# Why does the vibration pattern of a hemispherical shell lag by a fixed fraction of the turn?

I am modelling a rate-integrating gyroscope: a thin hemispherical shell of atomic-layer-deposited alumina, held at its pole and free at its rim, vibrating in the $n=2$ pattern. When the shell turns about its axis, the pattern turns too, but by a smaller angle.

For a ring that vibrates in its own plane without stretching, I find a lag of $2/(n^2+1)$ of the turned angle, which is $2/5$ for $n=2$. For the hemisphere I was given 0.277, with no reference to the film's modulus, density or thickness. Where does this number come from, and why is it smaller than the ring's?

---

## Answer

The lag fraction, or angular gain, compares two integrals over the shell: one measures the Coriolis coupling between two patterns of equal frequency, the other their inertia. If the middle surface does not stretch, geometry alone fixes the mode shape. The film's properties then cancel, and for $n=2$

$$
\kappa=\frac{48\ln 2-32}{60\ln 2-37}.
$$

### 1. Premises and conventions

- The middle surface is a hemisphere of radius $R$. The polar angle $\theta$ runs from $0$ at the pole to $\pi/2$ at the free rim, and $\varphi$ is the azimuth. The axis $\hat z$ points from the centre to the pole.
- The density $\rho$ and the thickness $h\ll R$ are uniform, and the film is elastically isotropic. Each area element carries the mass $\rho h$ per area; the rotary inertia of the cross-section is dropped.
- Displacements are small, and the middle surface does not stretch to first order in them. This is Rayleigh's inextensional model.
- The shell turns at a constant rate $\Omega$ about $\hat z$, positive towards increasing $\varphi$. Terms of order $\Omega^2$ are dropped from the Lagrangian. Damping is absent.
- The support at the pole is a point, and $n\ge 2$.

The displacement is $\mathbf d=u\,\hat\theta+v\,\hat\varphi+w\,\hat r$, measured in the frame that turns with the shell.

### 2. The conditions for no stretching

A point of the middle surface moves to $\mathbf X=(R+w)\hat r+u\hat\theta+v\hat\varphi$. The unit vectors vary as

$$
\partial_\theta\hat r=\hat\theta,\quad \partial_\theta\hat\theta=-\hat r,\quad \partial_\theta\hat\varphi=0,
$$

$$
\partial_\varphi\hat r=\sin\theta\,\hat\varphi,\quad \partial_\varphi\hat\theta=\cos\theta\,\hat\varphi,\quad \partial_\varphi\hat\varphi=-\sin\theta\,\hat r-\cos\theta\,\hat\theta .
$$

To first order in the displacement, the products that determine lengths and angles on the surface are therefore

$$
|\partial_\theta\mathbf X|^2=R^2+2R\,(\partial_\theta u+w),
$$

$$
|\partial_\varphi\mathbf X|^2=R^2\sin^2\theta+2R\sin\theta\,(\partial_\varphi v+u\cos\theta+w\sin\theta),
$$

$$
\partial_\theta\mathbf X\cdot\partial_\varphi\mathbf X=R\,(\partial_\varphi u-v\cos\theta+\sin\theta\,\partial_\theta v).
$$

No stretching and no shear means that all three first-order brackets vanish.

Axial symmetry lets us treat each azimuthal order separately. Take

$$
u=U(\theta)\cos n\varphi,\qquad v=V(\theta)\sin n\varphi,\qquad w=W(\theta)\cos n\varphi .
$$

The three conditions become

$$
U'+W=0, \tag{1}
$$

$$
nV+U\cos\theta+W\sin\theta=0, \tag{2}
$$

$$
-nU-V\cos\theta+V'\sin\theta=0. \tag{3}
$$

### 3. The mode shape

Write $U=f\sin\theta$ and $V=g\sin\theta$. Equation (1) gives $W=-f\cos\theta-f'\sin\theta$. Put this into (2): the terms in $f\cos\theta$ cancel, and division by $\sin\theta$ leaves

$$
f'\sin\theta=n g .
$$

In (3) the terms in $g\cos\theta$ cancel in the same way, leaving

$$
g'\sin\theta=n f .
$$

Now use the variable $s=\ln\tan(\theta/2)$, for which $ds/d\theta=1/\sin\theta$. The sum and the difference of the two equations separate:

$$
\frac{d(f+g)}{ds}=n(f+g),\qquad \frac{d(f-g)}{ds}=-n(f-g).
$$

Hence $f+g\propto\tan^n(\theta/2)$ and $f-g\propto\tan^{-n}(\theta/2)$. The second solution has $g=-f$ and thus $W=(n-\cos\theta)f$, a radial displacement that grows as $\theta^{-n}$ towards the pole, so it must be absent for $n\ge2$. This leaves $f=g$, and with a free choice of scale

$$
U=V=\sin\theta\,\tan^n\frac\theta2,\qquad W=-(n+\cos\theta)\tan^n\frac\theta2 . \tag{4}
$$

Near the pole $W$ varies as $\theta^n$, so both the displacement and the slope vanish there for $n\ge2$. The point support is compatible with the motion. The free rim prescribes no displacement, so it adds no kinematic condition.

### 4. Two patterns with one frequency

Turn the pattern by an angle $\psi$, replacing $\varphi$ by $\varphi-\psi$. Then

$$
\cos n(\varphi-\psi)=\cos n\psi\cos n\varphi+\sin n\psi\sin n\varphi,
$$

$$
\sin n(\varphi-\psi)=\cos n\psi\sin n\varphi-\sin n\psi\cos n\varphi .
$$

Every orientation is thus a combination of two basis fields:

$$
\mathbf e_A=U\cos n\varphi\,\hat\theta+V\sin n\varphi\,\hat\varphi+W\cos n\varphi\,\hat r,
$$

$$
\mathbf e_B=U\sin n\varphi\,\hat\theta-V\cos n\varphi\,\hat\varphi+W\sin n\varphi\,\hat r .
$$

We write $\mathbf d=a(t)\,\mathbf e_A+b(t)\,\mathbf e_B$, where $a$ and $b$ are lengths. Turning the pattern by $\psi$ on the shell turns the point $(a,b)$ by $n\psi$ in its plane. This factor $n$ returns at the end.

The elastic energy is quadratic in $a$ and $b$. Since the shell is uniform around its axis, this energy cannot change when the pattern is turned. A quadratic form unchanged by every rotation of $(a,b)$ is a multiple of $a^2+b^2$, so the elastic energy is $\tfrac12K(a^2+b^2)$. We won't need the value of $K$.

### 5. Inertia and Coriolis coupling

The velocity of a mass element in inertial space is $\dot{\mathbf d}+\Omega\,\hat z\times(\mathbf r+\mathbf d)$, with $\mathbf r=R\hat r$ its rest position. Half of its square is

$$
\tfrac12|\dot{\mathbf d}|^2+\Omega\,\hat z\cdot(\mathbf d\times\dot{\mathbf d})+\Omega\,\dot{\mathbf d}\cdot(\hat z\times\mathbf r)+O(\Omega^2).
$$

The third term is a total time derivative, because $\Omega$ and $\mathbf r$ are constant in the turning frame. It does not affect the equations of motion.

**Inertia.** The azimuthal integrals of $\cos^2n\varphi$ and $\sin^2n\varphi$ both equal $\pi$, and the cross terms between $\mathbf e_A$ and $\mathbf e_B$ integrate to zero. The first term gives $\tfrac12M(\dot a^2+\dot b^2)$ with

$$
M=\pi\rho hR^2\int_0^{\pi/2}(U^2+V^2+W^2)\sin\theta\,d\theta . \tag{5}
$$

**Coupling.** For the second term,

$$
\hat z\cdot(\mathbf d\times\dot{\mathbf d})=(a\dot b-b\dot a)\,\hat z\cdot(\mathbf e_A\times\mathbf e_B).
$$

The component along $\hat z$ of this cross product contains the displacements perpendicular to the axis. Those are the azimuthal one and the one pointing away from the axis, whose amplitude is $P=U\cos\theta+W\sin\theta$. Therefore

$$
\hat z\cdot(\mathbf e_A\times\mathbf e_B)=-PV\cos^2n\varphi-PV\sin^2n\varphi=-PV .
$$

Condition (2) says that $P=-nV$. The product is $nV^2$, positive and independent of azimuth. Integration gives the Lagrangian term $\Omega G(a\dot b-b\dot a)$ with

$$
G=2\pi n\,\rho hR^2\int_0^{\pi/2}V^2\sin\theta\,d\theta . \tag{6}
$$

### 6. From the coupling to the precession

The Lagrangian to first order in $\Omega$ is

$$
L=\tfrac12M(\dot a^2+\dot b^2)+\Omega G(a\dot b-b\dot a)-\tfrac12K(a^2+b^2).
$$

Its Euler–Lagrange equations are

$$
M\ddot a-2\Omega G\,\dot b+Ka=0,\qquad M\ddot b+2\Omega G\,\dot a+Kb=0. \tag{7}
$$

Let $z=a+ib$, $\omega_0^2=K/M$ and $\gamma=\Omega G/M$. The first equation plus $i$ times the second, divided by $M$, is

$$
\ddot z+2i\gamma\dot z+\omega_0^2z=0 .
$$

Set $z=\zeta e^{-i\gamma t}$. The terms in $\dot\zeta$ cancel, and

$$
\ddot\zeta+(\omega_0^2+\gamma^2)\zeta=0 .
$$

The variable $\zeta$ is a two-dimensional isotropic oscillator. It traces a fixed ellipse, or a fixed line for suitable starting velocities. In the $(a,b)$ plane that figure turns at the rate $-\gamma$. Its long axis marks the orientation of the pattern, and an angle in this plane is $n$ times the angle on the shell. The pattern therefore turns relative to the shell at the rate

$$
\dot\psi=-\frac{\gamma}{n}=-\kappa\Omega,\qquad \kappa=\frac{G}{nM}.
$$

The minus sign means that the pattern lags. After the shell has turned by $\Theta=\Omega t$, the pattern is behind it by $\kappa\Theta$ and has advanced by $(1-\kappa)\Theta$ in inertial space.

Insert (5) and (6). The factor $\pi\rho hR^2$ cancels, and

$$
\kappa=\frac{2\displaystyle\int_0^{\pi/2}V^2\sin\theta\,d\theta}{\displaystyle\int_0^{\pi/2}(U^2+V^2+W^2)\sin\theta\,d\theta}. \tag{8}
$$

With the mode shape (4), this becomes

$$
\boxed{\;\kappa=\frac{2\displaystyle\int_0^{\pi/2}\sin^3\theta\,\tan^{2n}\tfrac\theta2\,d\theta}{\displaystyle\int_0^{\pi/2}\left(n^2+2+2n\cos\theta-\cos^2\theta\right)\sin\theta\,\tan^{2n}\tfrac\theta2\,d\theta}\;}
$$

where $2\sin^2\theta+(n+\cos\theta)^2$ has been expanded in the denominator.

### 7. The integrals for $n=2$

Let $y=1+\cos\theta$. Then $\sin\theta\,d\theta=-dy$, the limits become $1$ and $2$, and

$$
\tan^4\frac\theta2=\frac{(2-y)^2}{y^2},\qquad \sin^2\theta=y(2-y).
$$

The numerator is

$$
2\int_1^2\frac{(2-y)^3}{y}\,dy
=2\int_1^2\left(\frac8y-12+6y-y^2\right)dy
=16\ln2-\frac{32}{3}.
$$

In the denominator the bracket $6+4\cos\theta-\cos^2\theta$ becomes $1+6y-y^2$. Hence

$$
\int_1^2\frac{(1+6y-y^2)(2-y)^2}{y^2}\,dy
=\int_1^2\left(\frac4{y^2}+\frac{20}{y}-27+10y-y^2\right)dy
=20\ln2-\frac{37}{3}.
$$

Multiplying both by three gives the fraction stated at the start, $\kappa=$ 0.2770.

### 8. Why the ring gives more

For a ring moving in its own plane, $U=0$, and the condition for no stretching is $W=-nV$. The steps above then give $\kappa=2/(n^2+1)$, which is your formula.

At the hemisphere's rim, (4) gives $|U|=|V|$ and $|W|=n|V|$. The meridional motion adds inertia but no Coriolis coupling there, because at the rim it is parallel to the axis. The ratio of the integrands in (8) falls to $2/(n^2+2)$.

Away from the rim it is smaller still. With $\sigma=\sin\theta/(n+\cos\theta)$, the local ratio is

$$
q(\theta)=2\,\frac{V^2}{U^2+V^2+W^2}=\frac{2\sigma^2}{1+2\sigma^2},\qquad
\frac{d\sigma}{d\theta}=\frac{1+n\cos\theta}{(n+\cos\theta)^2}>0 .
$$

So $q$ rises from the pole to the rim. The gain $\kappa$ is the average of $q$ weighted by each latitude's share of the inertia, and must lie below the rim value:

$$
\kappa<\frac{2}{n^2+2}<\frac{2}{n^2+1}.
$$

For $n=2$ the two bounds are $1/3$ and $2/5$.

Does any latitude of the hemisphere reach the ring's gain? The plot shows the local ratio $q(\theta)$ for $n=2$ from the pole to the rim, with the gains of the hemisphere and the ring as horizontal lines. The curve climbs from zero to $1/3$ at the rim and stays below the ring's $2/5$ throughout, while the hemisphere's $\kappa$, as the weighted average of $q$, lies below the rim value.

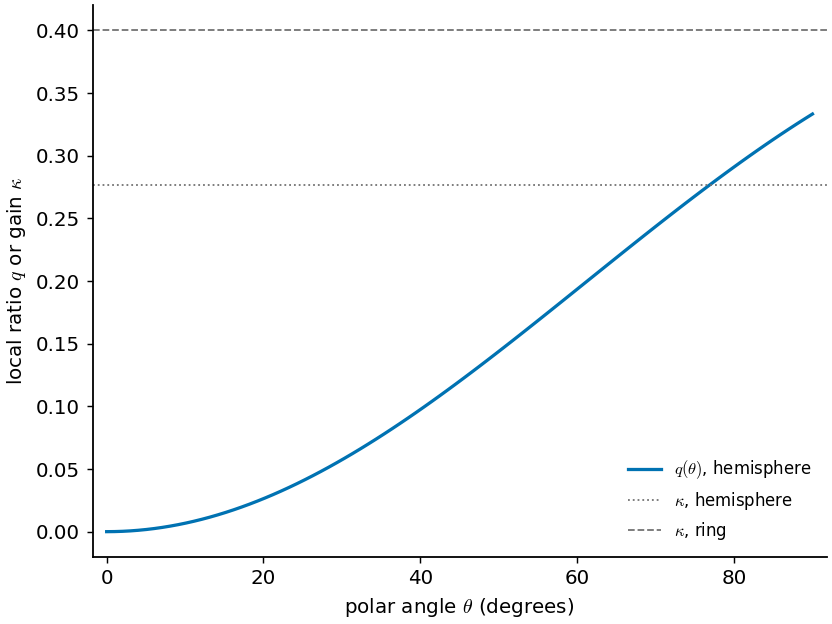

This also shows what a thickness profile would do. If $h$ depends on $\theta$ alone, conditions (1) to (3) are unchanged, and so is the mode shape. The function $h(\theta)$ then stays inside both integrals of (8) as a weight. It can change $\kappa$, but not lift it above $2/(n^2+2)$. A uniform change of thickness cancels.

### 9. Numerical illustration: an alumina shell with $n=2$

Take a model alumina shell with radius 100 μm and thickness 200 nm. Its density is assumed to be 3000 kg/m³ and its $n=2$ frequency 30 kHz. The shell turns at 100 degrees per second through a total of 90 degrees.

The ratio $\Omega/\omega_0$ is 9.26 × 10⁻⁶, which is the small parameter of the expansion. Equations (5) and (6) give $M=$ 2.88 × 10⁻¹¹ kg and $G=$ 1.60 × 10⁻¹¹ kg, so that $\kappa=G/(nM)=$ 0.277.

| Quantity | Value |
|---|---|
| Turn of the shell | 90° |
| Lag of the pattern behind the shell | 24.9° |
| Turn of the pattern in inertial space | 65.1° |
| Shell turn that carries pattern $A$ into pattern $B$ | 162° |

The last row follows from $\kappa\Theta=\pi/(2n)$, the angle on the shell between the two basis patterns.

The same coupling sets the force needed to stop the precession. By (7), a generalized force $2\Omega G\dot a$ acting on $b$ keeps $b=0$. For a radial rim amplitude of 100 nm, (4) gives an amplitude of 50 nm for $a$, since $|W|=n$ at the rim. The required force amplitude is $2\Omega G\omega_0$ times this length, or 5.25 × 10⁻¹³ N. The density and thickness enter this force, while the lag of 24.9° depends on neither.